Dear colleague,

A floating guard ring at spacing $s$ from a main junction at reverse bias $V$ takes a reverse bias $U$ to the bulk that obeys

$$\sqrt U=\sqrt V-s\sqrt{\frac{qN}{2\varepsilon}},\qquad V\ge \frac{qNs^2}{2\varepsilon}. \tag{1}$$

Here $N$ is the donor density of the drift region, $\varepsilon$ its permittivity and $q$ the elementary charge. The derivation below starts from six premises. I also work out what follows when the fifth premise is replaced.

## Conventions

Let $x$ run along the surface from the edge of the main junction, at $x=0$, outward through the n-type region. The inner edge of the ring lies at $x=s$ and its outer edge at $x=s+w$. The electrostatic potential $\varphi$ is zero in the neutral n-type bulk. The main p-type region is then at $\varphi=-V$ and the ring at $\varphi=-U$, so that $V$ and $U$ are positive for reverse bias. The field component along $x$ is $E=-d\varphi/dx$.

## Premises

1. **One dimension.** The potential in the n-type region depends on $x$ alone. The donor density $N$ and the scalar permittivity $\varepsilon$ are uniform, the surface carries no charge, and the n-type region extends beyond the edge of the depletion region.
2. **Depletion.** Between $x=0$ and an edge $x=W$ the charge density is $qN$. Beyond $W$ the material is neutral and has no field. The charge of moving carriers in the depleted part is left out.
3. **One-sided junctions.** The p-type regions are doped so heavily that the voltage drop inside them is set to zero. Each of them is an equipotential.
4. **No built-in voltage.** The built-in potentials are set to zero, so that a reverse bias and the corresponding electrostatic potential difference are the same quantity.
5. **The ring is a probe.** The ring is so narrow and shallow that field lines from the donors beyond it pass beneath it and end on the main junction. The change that the ring's own charge makes in $\varphi(x)$ is left out.
6. **Exchange of holes.** The ring has no contact. Where it is more negative than the adjoining n-type material, its junction blocks, and a weak leakage current brings holes into it. Where it is more positive, it emits holes, and the forward drop needed for the emission to exceed the leakage is set to zero. The bias $V$ is held until the charge of the ring is steady.

## Step 1: the potential beside the main junction

By premises 1 and 2, Gauss's law in the depleted part reads

$$\frac{dE}{dx}=\frac{qN}{\varepsilon},\qquad 0<x<W. \tag{2}$$

There is no sheet of charge at $x=W$, so the field is continuous there. It vanishes on the neutral side, hence $E(W)=0$. Integrating (2) from $x$ to $W$ gives $0-E(x)=(qN/\varepsilon)(W-x)$, or

$$E(x)=-\frac{qN}{\varepsilon}(W-x). \tag{3}$$

The minus sign says that the field points toward the main junction. This is the direction in which it pushes holes.

The potential follows from $d\varphi/dx=-E$ and $\varphi(W)=0$:

$$\varphi(x)=-\int_x^W\frac{qN}{\varepsilon}(W-x')\,dx'=-\frac{qN}{2\varepsilon}(W-x)^2. \tag{4}$$

At $x=0$ the potential equals that of the main junction, $-V$. Equation (4) then fixes the depletion width:

$$V=\frac{qN}{2\varepsilon}W^2,\qquad W=\sqrt{\frac{2\varepsilon V}{qN}}. \tag{5}$$

By premise 5, equations (3) to (5) hold with the ring in place.

## Step 2: the potential that the ring takes

The ring is an equipotential, while the potential of the material along it varies with $x$. We need to know which point of the material sets the value.

According to (4), $\varphi$ rises with $x$ up to $W$ and is constant beyond. The lowest potential next to the ring is therefore found at its inner edge, and it equals $\varphi(s)$. Now compare the ring's potential $-U$ with this value.

- **Suppose $-U<\varphi(s)$.** The ring is then more negative than the material at every point of its boundary. By premise 6 its junction blocks everywhere, and the leakage brings in holes. The ring gains positive charge and its potential rises.
- **Suppose $-U>\varphi(s)$.** The ring is then more positive than the material at its inner edge, and it emits holes there. If $W>s$, the field (3) carries them to the main junction. If $W\le s$, they enter neutral bulk. The ring loses positive charge and its potential falls.

From either side the potential of the ring moves toward $\varphi(s)$. The steady value is

$$-U=\varphi(s). \tag{6}$$

This is the punch-through condition of the model: the inner edge is at the threshold of hole emission. At any other point $x$ of its boundary the ring has the local reverse bias $\varphi(x)-\varphi(s)\ge 0$. The width $w$ does not enter (6).

## Step 3: the law for the ring

Two cases follow from (6), according to whether the depletion region has reached the ring.

**Before it does,** $W\le s$. The inner edge lies in neutral material, $\varphi(s)=0$, and hence $U=0$.

**Afterwards,** $W\ge s$. Equations (4) and (6) give

$$U=\frac{qN}{2\varepsilon}(W-s)^2. \tag{7}$$

Take the square root. Since $W-s\ge0$, the non-negative root is

$$\sqrt U=\sqrt{\frac{qN}{2\varepsilon}}\,(W-s). \tag{8}$$

By (5), the product $W\sqrt{qN/(2\varepsilon)}$ equals $\sqrt V$. Inserting this into (8) gives

$$\sqrt U=\sqrt V-s\sqrt{\frac{qN}{2\varepsilon}},$$

which is the law (1). The condition $W\ge s$, squared and multiplied by $qN/(2\varepsilon)$, becomes

$$V\ge V_s,\qquad V_s=\frac{qNs^2}{2\varepsilon}. \tag{9}$$

The voltage $V_s$ is the bias at which depletion reaches the ring. With it the law takes the compact forms

$$\sqrt U=\sqrt V-\sqrt{V_s},\qquad U=V\left(1-\sqrt{\frac{V_s}{V}}\right)^2=V\left(1-\frac sW\right)^2. \tag{10}$$

Two limits check the result. For $s\to0$ the ring joins the main junction and $U\to V$. For $s\to W$ the ring sits at the edge of the depletion region and $U\to0$, which joins continuously to the case before contact.

## Consequences you can use

**Voltage between main junction and ring.** Expanding the square in (10) gives

$$V-U=2\sqrt{VV_s}-V_s. \tag{11}$$

Above $V_s$ this voltage grows with $V$, because its derivative $\sqrt{V_s/V}$ is positive.

**Response to a change of bias.** Differentiating (10) at fixed $s$ gives

$$\frac{dU}{dV}=1-\sqrt{\frac{V_s}{V}}=1-\frac sW. \tag{12}$$

The ring starts to follow the main junction with zero slope at $V=V_s$, and the slope approaches 1 as $V$ grows.

**Response to a change of spacing.** Differentiating (7) at fixed $V$, and hence at fixed $W$, gives

$$\frac{dU}{ds}=-\frac{qN}{\varepsilon}(W-s)=-|E(s)|. \tag{13}$$

An error in the spacing thus shifts the ring voltage by the local field times that error, to first order.

**Choice of spacing.** For a wanted ring voltage $U$ between 0 and $V$, equation (10) gives

$$s=W\left(1-\sqrt{\frac UV}\right). \tag{14}$$

**Reading a measurement.** If you plot $\sqrt U$ against $\sqrt V$ above $V_s$, the model predicts a straight line of slope 1 that meets the vertical axis, when extended, at $-\sqrt{V_s}$. With $s$ and $\varepsilon$ known, the intercept gives the doping, $N=2\varepsilon V_s/(qs^2)$.

**Field at the main junction.** Equations (3) and (5) give $|E(0)|=qNW/\varepsilon$, which is twice the mean field $V/W$ of the depletion region and does not contain $s$. The absence of $s$ follows from premise 5: a probe reads the potential and leaves the field as it was. Equation (1) therefore supplies the ring voltage, while the relief of the field by the ring has to be calculated with the ring's charge included.

## What the probe premise decides

Replace premise 5 by its opposite. Let the ring be a wall across the whole n-type region, so that every field line from the donors beyond it ends on its outer face. The gap $0<x<s$ is then a separate one-dimensional problem between two p-type plates. Call the reverse bias of this wall $U_{\rm w}$, and take the gap to be fully depleted.

The potential in the gap satisfies $\varphi''=-qN/\varepsilon$, with $\varphi(0)=-V$ and $\varphi(s)=-U_{\rm w}$. Writing $\Delta=V-U_{\rm w}$, the solution is

$$\varphi(x)=-V+\left(\frac{\Delta}{s}+\frac{qNs}{2\varepsilon}\right)x-\frac{qN}{2\varepsilon}x^2. \tag{15}$$

Its second derivative is $-qN/\varepsilon$, and its values at $x=0$ and $x=s$ are $-V$ and $-V+\Delta$, as required. The slope at the face of the wall is

$$\varphi'(s)=\frac{\Delta}{s}-\frac{qNs}{2\varepsilon}. \tag{16}$$

The wall and the material touching it have the same potential, so emission is now governed by the slope. If $\varphi'(s)>0$, the potential falls from the wall toward the main junction and holes are pulled out of the wall. Its potential drops, $\Delta$ decreases, and by (16) so does the slope. If $\varphi'(s)<0$, the potential first rises on the way out of the wall and holds the holes back. Leakage then raises the potential of the wall, and the slope increases. With the barrier needed to hold back the holes set to zero, as the forward drop was in premise 6, the steady state has $\varphi'(s)=0$. Equation (16) gives

$$V-U_{\rm w}=\frac{qNs^2}{2\varepsilon}=V_s. \tag{17}$$

The wall stays a fixed voltage $V_s$ away from the main junction, whereas the probe falls behind by the growing voltage (11). Subtracting the two ring voltages gives

$$U_{\rm w}-U=2\sqrt{V_s}\left(\sqrt V-\sqrt{V_s}\right)\ge0. \tag{18}$$

Both models start from $U=0$ at $V=V_s$ and separate from there on. A measurement of $V-U$ at two biases distinguishes them: a constant value belongs to the wall, and a value that follows (11) belongs to the probe. Equation (1) is the law of the probe.

## Numerical illustration

Take a model drift region for a 4H-SiC diode at a reverse bias of $V=$ 10000 V. The donor density is $N=$ 6 × 10¹⁴ cm⁻³ and the ring spacing is $s=$ 5 µm. The relative permittivity is an assumed parameter, $\varepsilon/\varepsilon_0=$ 10, so the voltages below are those of the model.

Equation (9) gives the bias at which depletion reaches the ring,

$$V_s=\frac{qNs^2}{2\varepsilon},$$

as 13.6 V. The applied bias lies above it, so the law (1) applies. The depletion width (5) is $W=$ 136 µm, and premise 1 requires the n-type region to extend at least that far along the surface.

The ring voltage follows from (10):

| Quantity | Value |
|---|---|
| $s/W=\sqrt{V_s/V}$ | 0.0368 |
| Ring to bulk, $U$ | 9277 V |
| Main junction to ring, $V-U$ | 723 V |
| Slope $dU/dV$ | 0.963 |
| Field at the ring's inner edge, $\lvert E(s)\rvert$ | 142 V/µm |

By (13), the last line is also the change of ring voltage per micrometre of spacing error, to first order: a ring placed too far out has a lower $U$.

For the same inputs, a wall in place of the probe would stand at $U_{\rm w}=$ 9986 V. In this model diode, the voltage between main junction and ring is thus 723 V for the probe and 13.6 V for the wall.

At what bias does the voltage between main junction and ring begin to tell a probe from a wall? The figure shows this voltage against $V$ for both models on logarithmic axes, with $N=$ 6 × 10¹⁴ cm⁻³, $s=$ 5 µm and $\varepsilon/\varepsilon_0=$ 10 held fixed. The curves coincide up to $V_s=$ 13.6 V; beyond it the wall's voltage stays constant while the probe's keeps growing.

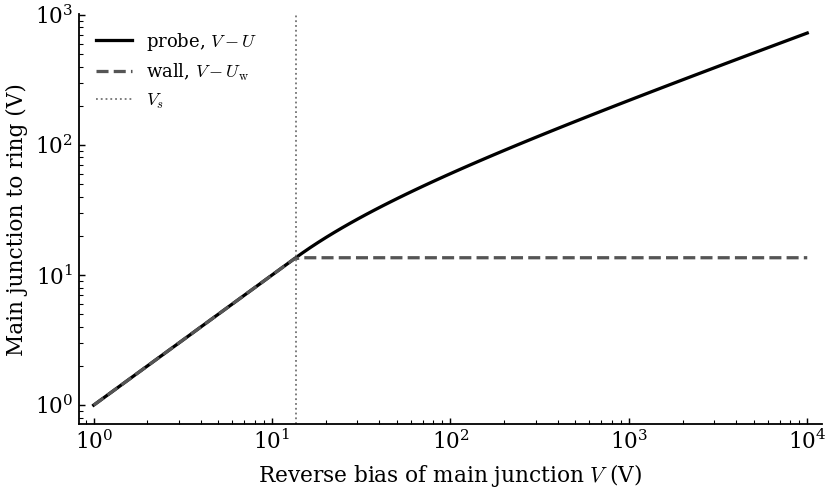

